# CuPt-ordered InGaAs on InP: limits and scaling in the order parameter

## Model and conventions

I take an unstrained InGaAs layer on InP with mean In fraction $x$ on the cation sites. Alternate (111) cation planes have In fractions $x\pm\eta/2$. Both must lie between 0 and 1, so $|\eta|\le 2\min(x,1-x)$. Each plane is replaced by its average, which gives

$$H(\eta)=H_0+\eta U .$$

Spin is left out. The ordering axis is $z\parallel[111]$; "along" and "across" refer to it. At $\eta=0$ the Γ conduction edge is the energy zero, the L edge lies at $\delta=E_L-E_\Gamma>0$, and the valence edge at $-E_g$.

## Why the series starts at $\eta^2$

A zinc-blende lattice translation $T$ that joins neighbouring (111) cation planes leaves $H_0$ unchanged and reverses $U$. Hence $TH(\eta)T^{-1}=H(-\eta)$, and the spectrum is even in $\eta$.

$U$ carries the wave vector of the L point on the ordering axis. It therefore has no matrix elements among Γ states, and the first shifts are of second order. For the threefold Γ valence edge, the axial symmetry allows one splitting, into a doublet $(x,y)$ and a singlet $(z)$:

$$\Delta_{cr}=\eta^2D .$$

I hold the centre of the triplet fixed and take $D>0$ with the doublet on top. The valence shifts are then $\eta^2D_i$, with $D_x=D_y=D/3$ and $D_z=-2D/3$.

## Conduction edge: one dimensionless group

Between the Γ and L conduction states, $U$ gives a coupling $\eta V$, with $V>0$ by choice of phase. I take $\eta\ge0$ from here on. The two-level matrix has diagonal $(0,\delta)$ and lower root

$$E_-=\frac{\delta}{2}-\sqrt{\frac{\delta^2}{4}+\eta^2V^2}.$$

Two energies enter, $\eta V$ and $\delta$, so $E_-/\delta$ depends on $u=\eta V/\delta$ alone. The L weight of the lower state follows from the Hellmann–Feynman theorem:

$$s=\frac{\partial E_-}{\partial\delta}=\frac12\left(1-\frac{1}{\sqrt{1+4u^2}}\right).$$

| Regime | $E_-/\delta$ | $s$ |
|---|---|---|
| $u\ll1$ (small $\eta$ or $V$, large $\delta$) | $-u^2+u^4$ | $u^2-3u^4$ |
| $u\gg1$ (large $\eta V$, small $\delta$) | $-u+\frac12-\frac{1}{8u}$ | $\frac12-\frac{1}{4u}$ |

The first row gives $E_-\simeq-\eta^2V^2/\delta$. As $\delta\to0$ the shift becomes $-|\eta|V$, which is still even in $\eta$ but no longer analytic at $\eta=0$.

To locate the crossover I use the local exponent

$$n=\frac{d\ln|E_-|}{d\ln\eta}=1+\frac{1}{\sqrt{1+4u^2}}=2-2s .$$

It runs from 2 to 1 and passes $3/2$ at $u=\sqrt3/2$, where $s=1/4$.

The gap shift is $\Delta E_g=E_--\eta^2D/3$. At small $u$ its conduction and valence parts are equal at $\delta_g=3V^2/D$; the conduction part is the larger one below $\delta_g$.

## Masses with the Γ mass frozen

I add $\hbar^2k^2/2m_\Gamma$ and $\hbar^2k^2/2m_{L,i}$ to the diagonal and keep the coupling independent of $k$. First-order perturbation theory in $k^2$ gives

$$\frac1{m_i}=\frac{1-s}{m_\Gamma}+\frac{s}{m_{L,i}},\qquad m_{L,z}=m_l,\quad m_{L,x}=m_{L,y}=m_t .$$

For $u\ll1$ the change in $1/m_i$ is $-u^2(1/m_\Gamma-1/m_{L,i})$. For $u\gg1$,

$$\frac1{m_i}\simeq\frac12\left(\frac1{m_\Gamma}+\frac1{m_{L,i}}\right)+\frac1{4u}\left(\frac1{m_\Gamma}-\frac1{m_{L,i}}\right).$$

## Letting the Γ mass respond

The gap shift also changes the Γ mass at order $\eta^2$, so I must restore it. For $k$ along $i$, the Γ conduction state couples to valence orbital $i$ through $Pk$. I write

$$\frac1{m_\Gamma}=\frac1{m_r}+K,\qquad K=\frac{2P^2}{\hbar^2E_g},$$

where $m_r$ holds the remaining contributions. I keep $P$ fixed and leave L admixture out of the valence states. Second-order perturbation theory in $Pk$ then gives

$$\frac1{m_i}=(1-s)\left[\frac1{m_r}+\frac{KE_g}{E_g+E_--\eta^2D_i}\right]+\frac{s}{m_{L,i}},$$

provided the denominator is positive. If $E_g\to\infty$ at fixed $K$, the frozen formula returns. For small $\eta$,

$$\frac1{m_i}-\frac1{m_\Gamma}\simeq\eta^2\left[-\frac{V^2}{\delta^2}\left(\frac1{m_\Gamma}-\frac1{m_{L,i}}\right)+\frac{K}{E_g}\left(\frac{V^2}{\delta}+D_i\right)\right].$$

Subtracting the two directions removes the common conduction shift:

$$\frac1{m_\perp}-\frac1{m_\parallel}\simeq\eta^2\left[\frac{V^2}{\delta^2}\left(\frac1{m_t}-\frac1{m_l}\right)+\frac{KD}{E_g}\right].$$

**Crossover in the anisotropy.** For $m_l>m_t$ the two terms are equal at

$$\delta_a=V\sqrt{\frac{E_g}{KD}\left(\frac1{m_t}-\frac1{m_l}\right)}.$$

L mixing dominates below $\delta_a$, and the valence splitting above it.

**Sign change across the axis.** For $m_t>m_\Gamma$, define $\delta_0=(E_g/K)(1/m_\Gamma-1/m_t)$. The leading change of $m_\perp$ vanishes at

$$\delta_t=\frac{3V^2}{2D}\left[\sqrt{1+\frac{4D\delta_0}{3V^2}}-1\right].$$

Ordering raises $m_\perp$ for $\delta<\delta_t$ and lowers it for $\delta>\delta_t$. The limits are

- $D\delta_0\ll V^2$: $\delta_t\simeq\delta_0\left(1-D\delta_0/3V^2\right)$;
- $D\delta_0\gg V^2$: $\delta_t\simeq V\sqrt{3\delta_0/D}-3V^2/2D$.

## Numbers for a model layer

I set $x=$ 0.53, so $\eta_{\max}=$ 0.940. The other parameters are assumed:

- energies: $\delta=$ 0.5 eV, $V=$ 0.2 eV, $E_g=$ 0.8 eV, $D=$ 0.1 eV;
- masses in units of the free-electron mass $m_e$: $m_\Gamma=$ 0.045, $m_l=$ 1.5, $m_t=$ 0.12, $m_r=$ 1.

The results belong to this model.

| Quantity | $\eta=$ 0.5 | $\eta=\eta_{\max}$ |
|---|---:|---:|
| $u$ | 0.200 | 0.376 |
| $s$ | 0.0358 | 0.100 |
| local exponent $n$ | 1.93 | 1.80 |
| $E_-$ (meV) | −19.3 | −62.8 |
| $-\eta^2V^2/\delta$ (meV) | −20.0 | −70.7 |
| $\Delta_{cr}$ (meV) | 25.0 | 88.4 |
| $\Delta E_g$ (meV) | −27.6 | −92.3 |
| frozen $m_\parallel/m_e$ | 0.04662 | 0.04985 |
| frozen $m_\perp/m_e$ | 0.04603 | 0.04801 |
| responding $m_\parallel/m_e$ | 0.04647 | 0.04962 |
| responding $m_\perp/m_e$ | 0.04453 | 0.04289 |

The exponent would reach $3/2$ at $\eta=\sqrt3\,\delta/2V=$ 2.17, beyond $\eta_{\max}$. The whole allowed range of $\eta$ thus lies on the quadratic side of the crossover.

The crossovers in $\delta$, with the other parameters held fixed, are $\delta_g=$ 1.20 eV, $\delta_a=$ 0.340 eV and $\delta_t=$ 0.394 eV. The assumed $\delta$ lies below the first and above the other two. From this I read off three consequences at leading order:

1. The conduction edge supplies the larger part of the gap shift.
2. The valence splitting supplies the larger part of the mass anisotropy.
3. Ordering raises $m_\parallel$ and lowers $m_\perp$, whereas the frozen formula raises both.

The order parameter $\eta$ runs from 0 to $\eta_{\max}$ in the plot of the frozen and responding masses, with $\delta=$ 0.5 eV, $V=$ 0.2 eV, $E_g=$ 0.8 eV, $D=$ 0.1 eV and the model layer's mass parameters held fixed. The two curves for $m_\parallel$ nearly coincide and rise above $m_\Gamma$. Those for $m_\perp$ separate to opposite sides of $m_\Gamma$, the frozen one upwards and the responding one downwards.

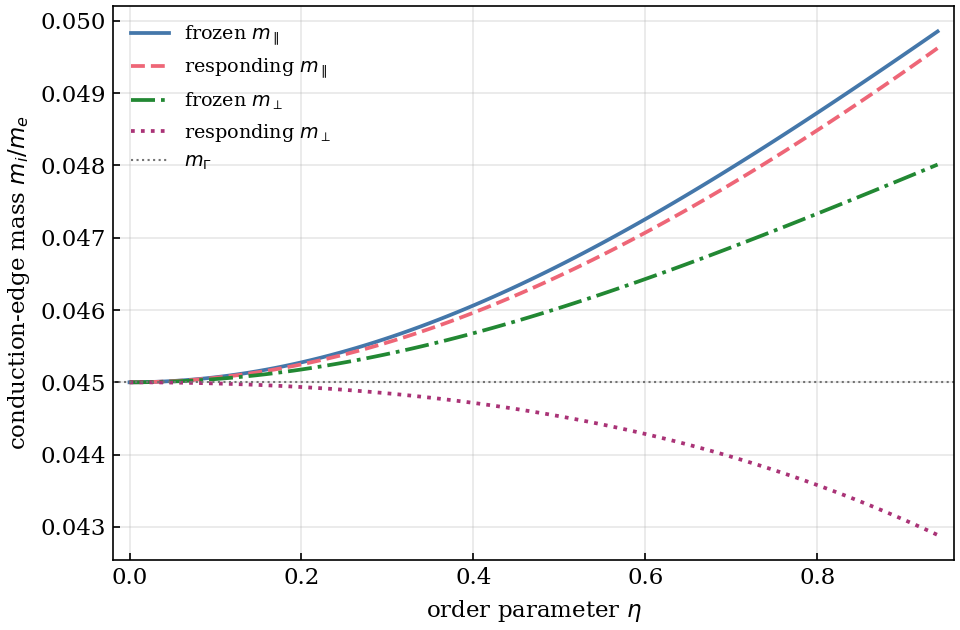

